# Linear surface exchange in oxygen relaxation of an oxide film

After a step in oxygen pressure, a film that exchanges oxygen at one face relaxes as a sum of exponentials, provided that the surface flux is proportional to the distance from equilibrium. This page drops that proportionality. The curvature of the rate law adds a correction of first order in the relative change of vacancy concentration. It alters a value of $k$ taken from one uptake reading, and it leaves the late-time decay rate unchanged.

## Film and conventions

The film occupies $0<x<a$. The face $x=0$ lies on the substrate and is taken to block oxygen. The face $x=a$ meets the gas.

- $v(x,t)$ is the concentration of oxygen vacancies, uniform and equal to $v_0$ at the start.
- $v_1$ is its equilibrium value in the new gas, whose pressure is stepped at $t=0$ and then held.
- $D$ is the chemical diffusion coefficient, taken as constant.
- $J(v)$ is the vacancy flux out of the film at the gas face, which equals the flux of oxygen atoms into it. Hence $J(v_1)=0$.
- $k=J'(v_1)$ is the exchange coefficient, a property of the final gas and temperature.

Use the scaled quantities

$$y=\frac{x}{a},\qquad \theta=\frac{Dt}{a^2},\qquad L=\frac{ka}{D},\qquad u=\frac{v-v_1}{v_0-v_1}.$$

The fractional uptake is $F=1-\int_0^1 u\,dy$. It starts at 0 and ends at 1. For a pressure decrease, the same $F$ describes the fraction of the oxygen loss completed.

The film obeys

$$u_\theta=u_{yy},\qquad u_y(0,\theta)=0,\qquad u_y(1,\theta)=-L\,g\big(u(1,\theta)\big),\qquad u(y,0)=1,$$

with the scaled rate law $g(u)=J/[k(v_0-v_1)]$.

## Where the assumption enters

The linear result sets $g(u)=u$. The boundary condition is then homogeneous and linear, so the solution is a sum of separated modes:

$$u_0(y,\theta)=\sum_n A_n\cos(b_n y)\,e^{-b_n^2\theta},\qquad b_n\tan b_n=L,\quad b_n>0.$$

The modes are orthogonal on $0<y<1$, and the uniform initial state gives

$$A_n=\frac{\int_0^1\cos(b_ny)\,dy}{\int_0^1\cos^2(b_ny)\,dy}.$$

The root condition implies $\cos^2 b_n=b_n^2/(b_n^2+L^2)$. With it, the surface value $s(\theta)=u_0(1,\theta)$ becomes

$$s(\theta)=\sum_n S_n e^{-b_n^2\theta},\qquad S_n=\frac{2L}{b_n^2+L^2+L},$$

and the average over the film gives the linear uptake

$$F_0(\theta)=1-\sum_n\frac{2L^2\,e^{-b_n^2\theta}}{b_n^2\,(b_n^2+L^2+L)}.$$

Differentiation confirms the oxygen balance $F_0'(\theta)=L\,s(\theta)$.

Without $g(u)=u$, a sum of two solutions no longer satisfies the surface condition, and the mode sum is lost. A smooth rate law has the expansion

$$g(u)=u+\varepsilon u^2+\dots,\qquad \varepsilon=\frac{J''(v_1)\,(v_0-v_1)}{2J'(v_1)}.$$

The coefficient $\varepsilon$ contains the size of the step. Linearity is therefore a condition on the rate law and the step together.

## A rate law for electron-compensated vacancies

Take a model film in which each vacancy has charge $+2e$ and the electrons balance it, so that $n=2v$. The film is neutral up to its surface and the electrons are nondegenerate. Assume that exchange follows mass action for the single step

$$\tfrac12\mathrm{O_2}+V_\mathrm{O}^{\bullet\bullet}+2e'\rightleftharpoons \mathrm{O_O}.$$

The forward rate at the held final pressure is proportional to $vn^2$, hence to $v^3$. The reverse rate $q$ is constant as long as nearly all oxygen sites are filled. Since the two rates balance at $v_1$,

$$J=q\left[\left(\frac{v}{v_1}\right)^3-1\right],\qquad k=\frac{3q}{v_1}.$$

Define the relative step $\delta=(v_0-v_1)/v_1$. Then $v/v_1=1+\delta u$ and

$$g(u)=\frac{(1+\delta u)^3-1}{3\delta}=u+\delta u^2+\frac{\delta^2u^3}{3}.$$

For this law $\varepsilon=\delta$. Equilibrium requires $p^{1/2}vn^2$ to be constant at fixed temperature, so $v\propto p^{-1/6}$. A step from $p_0$ to $p_1$ has

$$\delta=\left(\frac{p_1}{p_0}\right)^{1/6}-1.$$

An oxidising step has $\delta>0$, and a reducing step has $\delta<0$.

The constant $D$ is consistent with this model. Let $\psi$ be the electric potential in units of $k_BT/e$, and let the electrons be mobile enough to keep $\ln n-\psi$ uniform. The vacancy flux is

$$-D_V\left(\frac{\partial v}{\partial x}+2v\frac{\partial\psi}{\partial x}\right)
=-D_V\left(\frac{\partial v}{\partial x}+\frac{2v}{n}\frac{\partial n}{\partial x}\right)
=-3D_V\frac{\partial v}{\partial x}.$$

Thus $D=3D_V$, which is independent of $v$ if the vacancy diffusivity $D_V$ is. The curvature studied here comes from the surface alone.

## The first correction

Write $u=u_0+\delta u_1+O(\delta^2)$. At first order,

$$\partial_\theta u_1=\partial_y^2u_1,\qquad \partial_yu_1(0,\theta)=0,\qquad u_1(y,0)=0,$$

$$\partial_yu_1(1,\theta)+L\,u_1(1,\theta)=-L\,s(\theta)^2.$$

The uptake needs the film average of $u_1$, which can be found without solving for the profile. Fix the final time $\theta$ and use the linear solution run backwards as a weight:

$$w(y,\theta')=u_0(y,\theta-\theta'),\qquad \partial_{\theta'}w=-\partial_y^2w.$$

Two integrations by parts give

$$\frac{d}{d\theta'}\int_0^1u_1w\,dy=\Big[w\,\partial_yu_1-u_1\,\partial_yw\Big]_0^1.$$

The lower limit vanishes. At the upper limit $\partial_yw=-Lw$, so the terms in $u_1$ cancel and

$$\frac{d}{d\theta'}\int_0^1u_1w\,dy=-L\,s(\theta')^2\,s(\theta-\theta').$$

Integrate from $\theta'=0$, where $u_1=0$, to $\theta'=\theta$, where $w=1$. The left side becomes the wanted average, and $F=1-\int_0^1u\,dy$ turns its sign around:

$$\boxed{F(\theta)=F_0(\theta)+\delta\,C(\theta)+O(\delta^2),\qquad C(\theta)=L\int_0^\theta s(\theta')^2\,s(\theta-\theta')\,d\theta'.}$$

The factor $s(\theta')^2$ is the extra surface flux at time $\theta'$. The factor $s(\theta-\theta')$ is the fraction of that extra exchange which survives to time $\theta$. Both are positive, so an oxidising step runs ahead of the linear curve and a reducing step lags behind it.

For another smooth rate law, replace $\delta$ by $\varepsilon$ in the boxed result.

### Limit of small $L$

For $L\to0$ at fixed $L\theta$, the first root obeys $b_1^2\to L$ and $S_1\to1$, while the other modes lose their weight. With $L\theta=kt/a$,

$$F_0\to1-e^{-kt/a},\qquad C\to e^{-kt/a}\left(1-e^{-kt/a}\right).$$

The correction peaks at $\delta/4$, at the time when the linear uptake is one half.

This limit also follows from a direct balance. A film without an internal gradient obeys $du/d\tau=-(u+\delta u^2)$ with $\tau=kt/a$, through second order in $u$. Its solution is

$$u=\frac{e^{-\tau}}{1+\delta(1-e^{-\tau})},$$

whose first-order term in $\delta$ is $-\delta e^{-\tau}(1-e^{-\tau})$, in agreement with $C$.

## What happens to a fitted $k$

### One reading

Suppose that $D$ and the final uptake are known, and that the linear formula is used to find $k$ from one measured $F$ at one time. The response of $F_0$ to a change in $L$ follows from the same derivation. Replacing $L$ by $L(1+\eta)$ in the surface condition adds a flux proportional to $u$ instead of $u^2$, so

$$\frac{\partial F_0}{\partial L}=\int_0^\theta s(\theta')\,s(\theta-\theta')\,d\theta'.$$

The apparent coefficient must produce the added uptake $\delta C$. Hence, at first order,

$$\frac{k_\mathrm{app}-k}{k}=\delta\,\langle s\rangle,\qquad
\langle s\rangle=\frac{\int_0^\theta s(\theta')^2s(\theta-\theta')\,d\theta'}{\int_0^\theta s(\theta')s(\theta-\theta')\,d\theta'}.$$

Here $\langle s\rangle$ is a weighted mean of the surface value over the elapsed time. Since all $S_n$ are positive, $s$ falls steadily from 1, and therefore

$$s(\theta)<\langle s\rangle<1.$$

The relative error in $k$ is at most $|\delta|$ at this order, and it approaches $|\delta|$ for an early reading.

How much does the error in $k$ depend on when the single reading is taken? The plot shows $\delta\langle s\rangle$ against $\theta$ between its two bounds, for assumed values $L=$ 0.500 and $\delta=$ 0.122 and with the first two modes kept in $s$. The error falls as the reading is taken later, but more slowly than the lower bound, because $\langle s\rangle$ retains the larger surface values of earlier times.

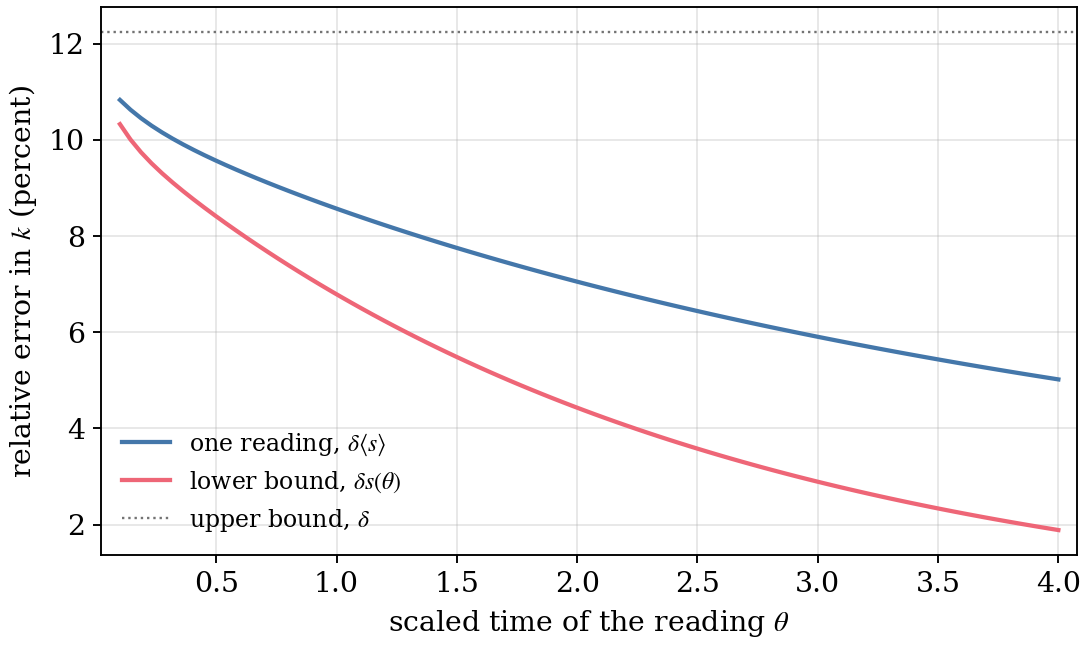

### The late-time slope

At late times the first mode governs $s(\theta-\theta')$, while $s(\theta')^2$ decays fast enough for the integral to converge:

$$C(\theta)\to B\,e^{-b_1^2\theta},\qquad B=L S_1\int_0^\infty s(\theta')^2e^{b_1^2\theta'}\,d\theta'.$$

With $A=2L^2/[b_1^2(b_1^2+L^2+L)]$, the remaining fraction becomes

$$1-F\to(A-\delta B)\,e^{-b_1^2\theta}.$$

A plot of $\ln(1-F)$ against time keeps the linear slope $-b_1^2D/a^2$ and shifts its intercept. With $D$ known, the slope gives $b_1$, and $k=(D/a)\,b_1\tan b_1$ follows without a first-order error.

## Size in a gallium oxide layer

Consider a β-Ga₂O₃ layer of thickness 1000 nm on sapphire, with the interface taken as blocking and the vacancy model above. The gas is stepped from 10000 Pa to 20000 Pa of oxygen at fixed temperature. Assumed transport parameters are $D=$ 10⁻¹² cm²/s and $k=$ 5 × 10⁻⁹ cm/s. The results below belong to this model layer.

The exchange number is $L=$ 0.500, and the first root is $b_1=$ 0.653. The pressure ratio gives $\delta=$ 0.122.

| Time (s) | $\theta$ | Linear uptake $F_0$ | Correction $\delta C$ | Corrected uptake |
|---:|---:|---:|---:|---:|
| 5000 | 0.500 | 0.196 | 0.0146 | 0.210 |
| 10000 | 1 | 0.350 | 0.0207 | 0.371 |
| 20000 | 2 | 0.576 | 0.0219 | 0.598 |
| 40000 | 4 | 0.819 | 0.0132 | 0.833 |

Over the listed times, the correction first grows and then falls. It vanishes at the start because no extra exchange has accumulated, and at the end because the film has reached the same equilibrium.

The linear curve reaches half uptake at 1.61 × 10⁴ s. At that time:

- the coefficient is $C=$ 0.184, so the uptake correction is 0.0225;
- the weighted surface value is $\langle s\rangle=$ 0.620;
- a one-reading evaluation returns a $k$ that is too high by 7.59 percent.

The half-uptake time itself moves by

$$\Delta t_{1/2}=-\frac{a^2}{D}\,\frac{\delta C}{L s},$$

because $F_0'=Ls$. For the model layer, half uptake comes earlier by 1060 s.

On the late-time logarithmic plot, the intercept of $1-F$ changes from $A=$ 0.996 to $A-\delta B=$ 0.907. An evaluation that fixes the intercept at $A$ passes this shift into the fitted slope. An evaluation with a free intercept avoids that error at late times.

### Size of the next order

The small-$L$ limit gives the next term in closed form. The time to half uptake under the full cubic law is

$$\frac{kt_{1/2}}{a}=\int_{1/2}^1\frac{du}{u+\delta u^2+\delta^2u^3/3}
=\ln2-\frac{\delta}{2}+\frac{\delta^2}{4}+O(\delta^3).$$

For the same $\delta$, the first-order term is −0.0612 and the second-order term is 0.00375. The integral is 0.6355, compared with 0.6931 for linear exchange. These three values describe the small-$L$ limit; the table uses the finite $L$ of the layer.

## Two ways to remove the first-order error

### A pair of steps with the same final gas

The correction is odd in $\delta$. Run one step with $+\delta$ and one with $-\delta$, both ending at $p_1$. The final gas fixes $k$, so both runs share the same $k$ and the same linear curve:

$$\frac{F_{+}+F_{-}}2=F_0+O(\delta^2),\qquad
\frac{F_{+}-F_{-}}2=\delta C+O(\delta^3).$$

The mean is the curve to fit with the linear formula. Half the difference measures the curvature of the exchange law.

The starting pressures are $p_1/(1+\delta)^6$ and $p_1/(1-\delta)^6$. For the layer above, the first is 10000 Pa and the second is 4.38 × 10⁴ Pa. Reversing the original step would instead end at $p_0$, where $k$ can have another value, so that pair does not isolate the curvature.

### A fixed electron concentration

Now let fully ionised donors set $n$, with a vacancy concentration so small that $n$ stays constant during the step. The same mass-action step has a forward rate proportional to $vn^2$, hence to $v$. It follows that

$$J=q\left(\frac{v}{v_1}-1\right),\qquad g(u)=u,\qquad \varepsilon=0.$$

In this regime equilibrium gives $v\propto p^{-1/2}$. The same pressure step changes the vacancy concentration by the relative amount $(p_1/p_0)^{1/2}-1=$ 0.414, which is larger than $\delta$ in the electron-compensated film. The linear uptake formula nevertheless holds for this step, because the rate law has no curvature. The diffusion coefficient is also constant: with $\partial n/\partial x=0$, the flux expression above reduces to $D=D_V$.

The two regimes show what decides the correction. The relative vacancy change sets its scale, and the dependence of the surface rate on vacancies and electrons decides whether that scale enters $F$ at first order.

## Working sequence

1. Establish which charge balance the film model uses. For $n=2v$ and the single-step rate law, set $\varepsilon=\delta$. For constant $n$, set $\varepsilon=0$.
2. Calculate $\delta$ from the initial and final pressures.
3. Find the roots of $b\tan b=L$ with a trial $k$, and form $s(\theta)$.
4. Evaluate $C(\theta)$ and add $\varepsilon C(\theta)$ to the linear uptake before comparing it with data.
5. Adjust $k$ and repeat from step 3 until the calculated and measured uptakes agree.

For a film with $n=2v$ and constant electron mobility, sheet conductance can supply the data. The sheet electron density is $2\int_0^a v\,dx$, so the fraction of the total conductance change still to come equals $1-F$.